# Shooting and matching for the radial Dirac equation: margin comments

**The annotated lines.** Hartree atomic units are used, $c=1/\alpha$, and $E$ is counted from the rest energy, so a bound electron has $-2c^2<E<0$. The spinor is $\psi=r^{-1}(P\,\Omega_{\kappa m},\,iQ\,\Omega_{-\kappa m})$, and an $s$ state has $\kappa=-1$. In a central potential $V(r)$ the radial functions obey

$$P'=-\frac{\kappa}{r}P+\frac{E-V+2c^2}{c}\,Q,\qquad Q'=\frac{\kappa}{r}Q-\frac{E-V}{c}\,P. \tag{1}$$

For a point nucleus of charge $Z$ the physical solution starts as

$$P,\,Q\sim r^{\gamma},\qquad \gamma=\sqrt{\kappa^2-(Z/c)^2}. \tag{2}$$

At a trial energy $E$ one solution is integrated outward and one inward. They are scaled to a common value $P(r_m)$, and the energy is corrected by

$$\delta E=\frac{c\,P(r_m)\,[Q_{\rm out}(r_m)-Q_{\rm in}(r_m)]}{\int_0^\infty(P^2+Q^2)\,dr}. \tag{3}$$

The premises are these:

- $V$ is real, continuous for $r>0$ and nowhere positive.
- $rV$ is analytic at the origin with value $-Z$, and $\gamma>1/2$.
- At the trial energies there is an exponentially decaying solution, unique up to a factor.
- With a fixed normalisation the outward and inward solutions depend smoothly on $E$.

## Comment 1, on (2): where the exponent comes from

Put $P=r^s(a_0+a_1r+\dots)$ and $Q=r^s(b_0+b_1r+\dots)$ into (1). The most singular terms, of order $r^{s-1}$, contain only the parts $\kappa/r$ and $V\to-Z/r$:

$$(s+\kappa)\,a_0-\frac Zc\,b_0=0,\qquad \frac Zc\,a_0+(s-\kappa)\,b_0=0 .$$

A nonzero pair $(a_0,b_0)$ requires a vanishing determinant, $s^2-\kappa^2+Z^2/c^2=0$, hence $s=\pm\gamma$. Neither $E$ nor the finite part of $V$ enters.

The root $s=-\gamma$ gives a density $r^{-2\gamma}$. Its integral diverges at the origin because $\gamma>1/2$, so normalisation removes this root.

## Comment 2, on (2): the ratio that starts the outward integration

Both components start with the same power, so their ratio must be supplied. The two leading equations give two forms of it:

$$\frac{b_0}{a_0}=\frac{c(\gamma+\kappa)}{Z}=\frac{Z}{c(\kappa-\gamma)} .$$

They agree because $(\kappa+\gamma)(\kappa-\gamma)=Z^2/c^2$. For $\kappa<0$ the first form adds two numbers of opposite sign, while the second adds two of equal sign. The second form therefore avoids cancellation.

If $V=-Z/r+V_0$ near the nucleus, the later coefficients follow for $k\ge1$ from

$$(\gamma+k+\kappa)a_k-\frac Zc b_k=\frac{E-V_0+2c^2}{c}\,b_{k-1},$$

$$\frac Zc a_k+(\gamma+k-\kappa)b_k=-\frac{E-V_0}{c}\,a_{k-1}.$$

The determinant of this pair is $(\gamma+k)^2-\gamma^2=k(k+2\gamma)$. It is positive, so every step has one solution, and the outward solution is fixed up to the factor $a_0$.

## Comment 3, on the matching: why $P$ is joined and $Q$ is left over

The outward solution has one free factor and so has the inward one. If neither $P$ vanishes at $r_m$, one factor can be chosen to make $P$ continuous. The other is the overall normalisation. No freedom is left for $Q$, and its jump

$$J=Q_{\rm out}(r_m)-Q_{\rm in}(r_m)$$

measures the error of the trial energy. If $J=0$, both components are continuous, the joined pair solves (1) everywhere and is normalisable, and $E$ is an eigenvalue. Conversely, at an eigenvalue the eigenfunction is proportional to both pieces, so $J=0$.

The jump can also be read as a kink in $P$. The first equation of (1), taken on both sides of $r_m$, gives

$$P'_{\rm out}-P'_{\rm in}=\frac{E-V(r_m)+2c^2}{c}\,J. \tag{4}$$

## Comment 4, on (3): the identity behind it

Let $(P,Q)$ solve (1) at energy $E$ and $(\bar P,\bar Q)$ at energy $\bar E$, in the same potential and on the same interval. Differentiate $w=P\bar Q-Q\bar P$ and insert (1) in each term:

$$P'\bar Q=-\frac\kappa rP\bar Q+\frac{E-V+2c^2}{c}Q\bar Q,\qquad P\bar Q'=\frac\kappa rP\bar Q-\frac{\bar E-V}{c}P\bar P,$$

$$-Q'\bar P=-\frac\kappa rQ\bar P+\frac{E-V}{c}P\bar P,\qquad -Q\bar P'=\frac\kappa rQ\bar P-\frac{\bar E-V+2c^2}{c}Q\bar Q .$$

In the sum the terms with $\kappa$, $V$ and $2c^2$ cancel, which leaves

$$\frac{dw}{dr}=\frac{E-\bar E}{c}\,(P\bar P+Q\bar Q). \tag{5}$$

The factor $c$ in (3) is the inverse of the $1/c$ in this line.

## Comment 5, on (3): the equation before any approximation

Let $(\bar P,\bar Q)$ be the eigenfunction at the eigenvalue $\bar E=E_*$, written $(P_*,Q_*)$, and let $(P,Q)$ be the joined trial pair. Integrate (5) over the two intervals separately, since $Q$ jumps at $r_m$.

At the origin $w\to0$, because all four functions vanish there as $r^\gamma$, and at infinity $w$ decays exponentially. With all functions taken at $r_m$,

$$PQ_*-Q_{\rm out}P_*=\frac{E-E_*}{c}\int_0^{r_m}(PP_*+QQ_*)\,dr,$$

$$-PQ_*+Q_{\rm in}P_*=\frac{E-E_*}{c}\int_{r_m}^{\infty}(PP_*+QQ_*)\,dr .$$

Addition removes $PQ_*$, because $P$ is continuous:

$$E_*-E=\frac{c\,P_*(r_m)\,J}{\int_0^\infty(PP_*+QQ_*)\,dr}. \tag{6}$$

This holds for any trial energy at which the integral does not vanish.

Now give the eigenfunction the same value at $r_m$ as the trial pair. By smoothness $P_*$ and $Q_*$ then differ from $P$ and $Q$ by terms of order $E_*-E$. Since $J$ is itself of that order, replacing the starred functions by the trial functions changes the right side of (6) at second order. The replacement yields (3).

The sign is now fixed too: with $P(r_m)>0$, an outward $Q$ above the inward one asks for a higher energy.

## Comment 6, on (3): it is a Newton step

Define a mismatch that does not depend on the scale of either piece:

$$F(E)=\frac{Q_{\rm out}(r_m)}{P_{\rm out}(r_m)}-\frac{Q_{\rm in}(r_m)}{P_{\rm in}(r_m)}=\frac{J}{P(r_m)} .$$

Apply (5) to two outward solutions at $E$ and $\bar E=E+\eta$, divide by $\eta$, and let $\eta\to0$. The inward solutions are treated in the same way:

$$\left(P\frac{\partial Q}{\partial E}-Q\frac{\partial P}{\partial E}\right)_{\rm out}=-\frac1c\int_0^{r_m}(P^2+Q^2)\,dr,$$

$$\left(P\frac{\partial Q}{\partial E}-Q\frac{\partial P}{\partial E}\right)_{\rm in}=+\frac1c\int_{r_m}^{\infty}(P^2+Q^2)\,dr .$$

Division by $P^2(r_m)$ turns the left sides into derivatives of $Q/P$. Their difference is

$$\frac{dF}{dE}=-\frac{1}{c\,P^2(r_m)}\int_0^\infty(P^2+Q^2)\,dr . \tag{7}$$

The Newton step $-F/F'$ is then (3), term by term. Three consequences follow.

- The integral in (3) must be taken with the rescaled pieces, those that share $P(r_m)$. A common factor on both pieces cancels.
- $F'$ is negative, so an eigenvalue is a simple zero of $F$. Newton's theorem for a smooth function then gives quadratic convergence from a sufficiently close start.
- On an energy interval in which neither $P_{\rm out}(r_m)$ nor $P_{\rm in}(r_m)$ vanishes, $F$ falls strictly. Such an interval holds at most one eigenvalue.

## Comment 7, on (3): the Schrödinger limit

Use (4) to eliminate $J$ from (3):

$$\delta E=\frac{c^2}{E-V(r_m)+2c^2}\;\frac{P(r_m)\,[P'_{\rm out}-P'_{\rm in}]}{\int_0^\infty(P^2+Q^2)\,dr}.$$

For $c\to\infty$ at fixed $E$ and $V$, the first factor tends to $1/2$ and $Q$ tends to zero. The result is the Schrödinger correction $\tfrac12P\,[P'_{\rm out}-P'_{\rm in}]/\int P^2dr$. The factor $1/2$ is thus hidden in the size of $Q$.

## Comment 8, on the choice of state: counting zeros of $P$

Newton's step finds an eigenvalue but does not say which. The label comes from the zeros of $P$ at $r>0$; by convention $6s$ means $\kappa=-1$ and five zeros.

Let $r_0$ be a zero of the outward $P$. There $Q\ne0$, since $P=Q=0$ at one point would make the solution vanish everywhere. With $V\le0$ and $E>-2c^2$ the factor $E-V+2c^2$ is positive, so $P'(r_0)\neq0$ and the zero is simple. Comment 6, with $r_m$ replaced by $r_0$, gives $\partial P/\partial E=\frac{1}{cQ}\int_0^{r_0}(P^2+Q^2)dr$. Therefore

$$\frac{dr_0}{dE}=-\frac{\partial P/\partial E}{P'}=-\frac{\int_0^{r_0}(P^2+Q^2)\,dr}{Q^2(r_0)\,[E-V(r_0)+2c^2]}<0 . \tag{8}$$

Zeros move inward as $E$ rises. They cannot merge, because they are simple, and they cannot leave through the origin, where $P\sim a_0r^\gamma$ with $a_0\neq0$. So the number of zeros in $(0,r_m)$ never falls with rising $E$, and new ones enter at $r_m$. Too many zeros in the outward solution on a fixed interval call for a lower trial energy, too few for a higher one.

## Comment 9, on the example: a potential with known pieces

The model for the Cs $6s$ electron puts the other $Z-1$ electrons on a thin spherical shell of radius $R$:

$$V=-\frac Zr+\frac{Z-1}{R}\quad(r<R),\qquad V=-\frac1r\quad(r\ge R).$$

It is continuous at $R$ and nowhere positive. Here $Z=$ 55, and the assumed radius is $R=$ 0.83 bohr. The results belong to this model.

Each piece has the form $V=-q/r+V_0$. Set $t=V_0-E$, $A=\sqrt{2c^2-t}$, $B=\sqrt t$, $\lambda=AB/c$, and write $P=A(u+v)$, $Q=B(u-v)$. Since $E-V+2c^2=A^2+q/r$ and $E-V=-B^2+q/r$, system (1) becomes

$$u'+v'=-\frac\kappa r(u+v)+\Big(\lambda+\frac{qB}{cAr}\Big)(u-v),$$

$$u'-v'=\frac\kappa r(u-v)+\Big(\lambda-\frac{qA}{cBr}\Big)(u+v).$$

Half the sum and half the difference, with $\mu=q/\lambda$ and $\nu=\mu(1-t/c^2)$, are

$$u'=\Big(\lambda-\frac\nu r\Big)u-\frac{\mu+\kappa}{r}\,v,\qquad v'=\Big(\frac\nu r-\lambda\Big)v+\frac{\mu-\kappa}{r}\,u .$$

Let $\gamma_q=\sqrt{\kappa^2-q^2/c^2}$, $x=2\lambda r$, $v=e^{-\lambda r}r^{\gamma_q}f(x)$ and $u=e^{-\lambda r}r^{\gamma_q}g(x)$. Then

$$xf'+(\gamma_q-\nu)f=(\mu-\kappa)\,g,\qquad xg'+(\gamma_q+\nu-x)\,g=-(\mu+\kappa)f .$$

Eliminate $g$ and use $\mu^2-\nu^2=q^2/c^2=\kappa^2-\gamma_q^2$. What remains is Kummer's equation

$$xf''+(b-x)f'-af=0,\qquad a=\gamma_q-\nu,\quad b=2\gamma_q+1 .$$

**Outward piece** ($q=Z$, $V_0=(Z-1)/R$). The solution regular at the origin is $f=M(a,b,x)={}_1F_1(a;b;x)$. From $xM'+aM=a\,M(a+1,b,x)$ follows $g=a\,M(a+1,b,x)/(\mu-\kappa)$.

**Inward piece** ($q=1$, $V_0=0$). The decaying solution is Tricomi's function, for noninteger $b$

$$U(a,b,x)=\frac{\Gamma(1-b)}{\Gamma(a-b+1)}M(a,b,x)+\frac{\Gamma(b-1)}{\Gamma(a)}x^{1-b}M(a-b+1,2-b,x).$$

It behaves as $x^{-a}$ at large $x$. From $xU'+aU=a(1+a-b)\,U(a+1,b,x)$ follows $g=a(1+a-b)\,U(a+1,b,x)/(\mu-\kappa)$. Hence $u/v\to0$ at large $r$, and the ratio for starting an inward integration tends to $Q/P\to-B/A=-\sqrt{-E/(E+2c^2)}$.

## Comment 10, on the example: the numbers

For $\kappa=-1$ the exponent is $\gamma=$ 0.91592, above $1/2$ as the premises require, and the starting ratio is $b_0/a_0=$ −0.2095. Matching is done at $r_m=R$. The outer part of the norm integral is cut at 25 bohr, and the assumed trial energy is $E_0=$ −0.120 hartree.

**First step.** The mismatch is $F(E_0)=$ −0.002429. Formula (3) gives $\delta E=$ −0.017278 hartree, hence $E_1=$ −0.1372782 hartree.

**Second step.** The mismatch is $F(E_1)=$ 8.629 × 10⁻⁵. Formula (3) gives $\delta E=$ 5.3999 × 10⁻⁴ hartree, hence $E_2=$ −0.1367382 hartree.

**Comparison.** A bracketing search for the zero of $P_{\rm out}Q_{\rm in}-Q_{\rm out}P_{\rm in}$ at $R$, which uses no norm integral, gives $E_*=$ −0.1367357 hartree. The errors $E_k-E_*$ are

- 0.0167 hartree for $E_0$,
- −5.43 × 10⁻⁴ hartree for $E_1$,
- −2.5 × 10⁻⁶ hartree for $E_2$.

Equation (6), evaluated with the trial pair at $E_0$ and the eigenfunction at $E_*$, gives $E_*-E_0=$ −0.016736 hartree in one step. The difference from the first $\delta E$ is the second-order error made by replacing the eigenfunction with the trial pair.

The mismatch $F(E)$ is compared with its tangent at $E_0=$ −0.120 hartree, whose zero is the first Newton estimate $E_1$; the parameters $\kappa=-1$, $Z=$ 55 and $r_m=R=$ 0.83 bohr are held fixed. The tangent reaches zero very close to $E_*$, where the curve itself crosses. Towards the lower end of the energy range the curve rises clearly above the tangent, so a linear step over that distance would be less accurate.

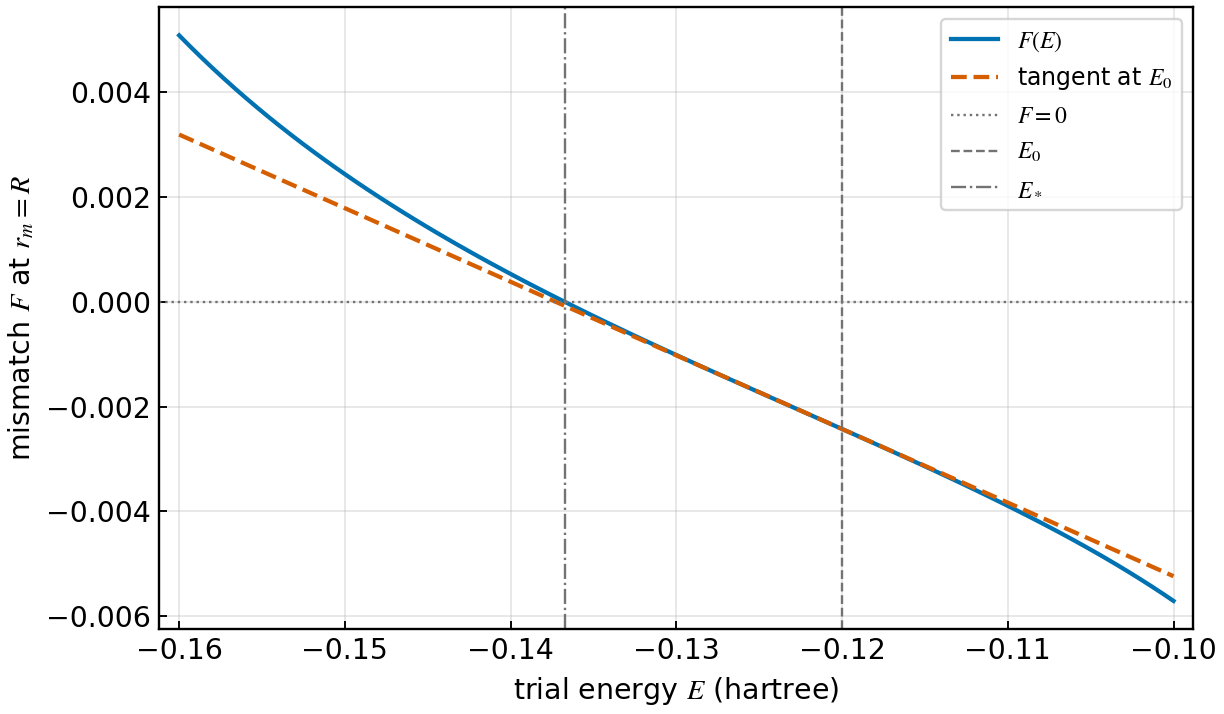

**Label.** Sampled on a radial grid at $E_*$, $P$ changes sign four times inside the shell and once outside. These five zeros identify the state as $6s$. Its energy in the model is −3.7208 eV.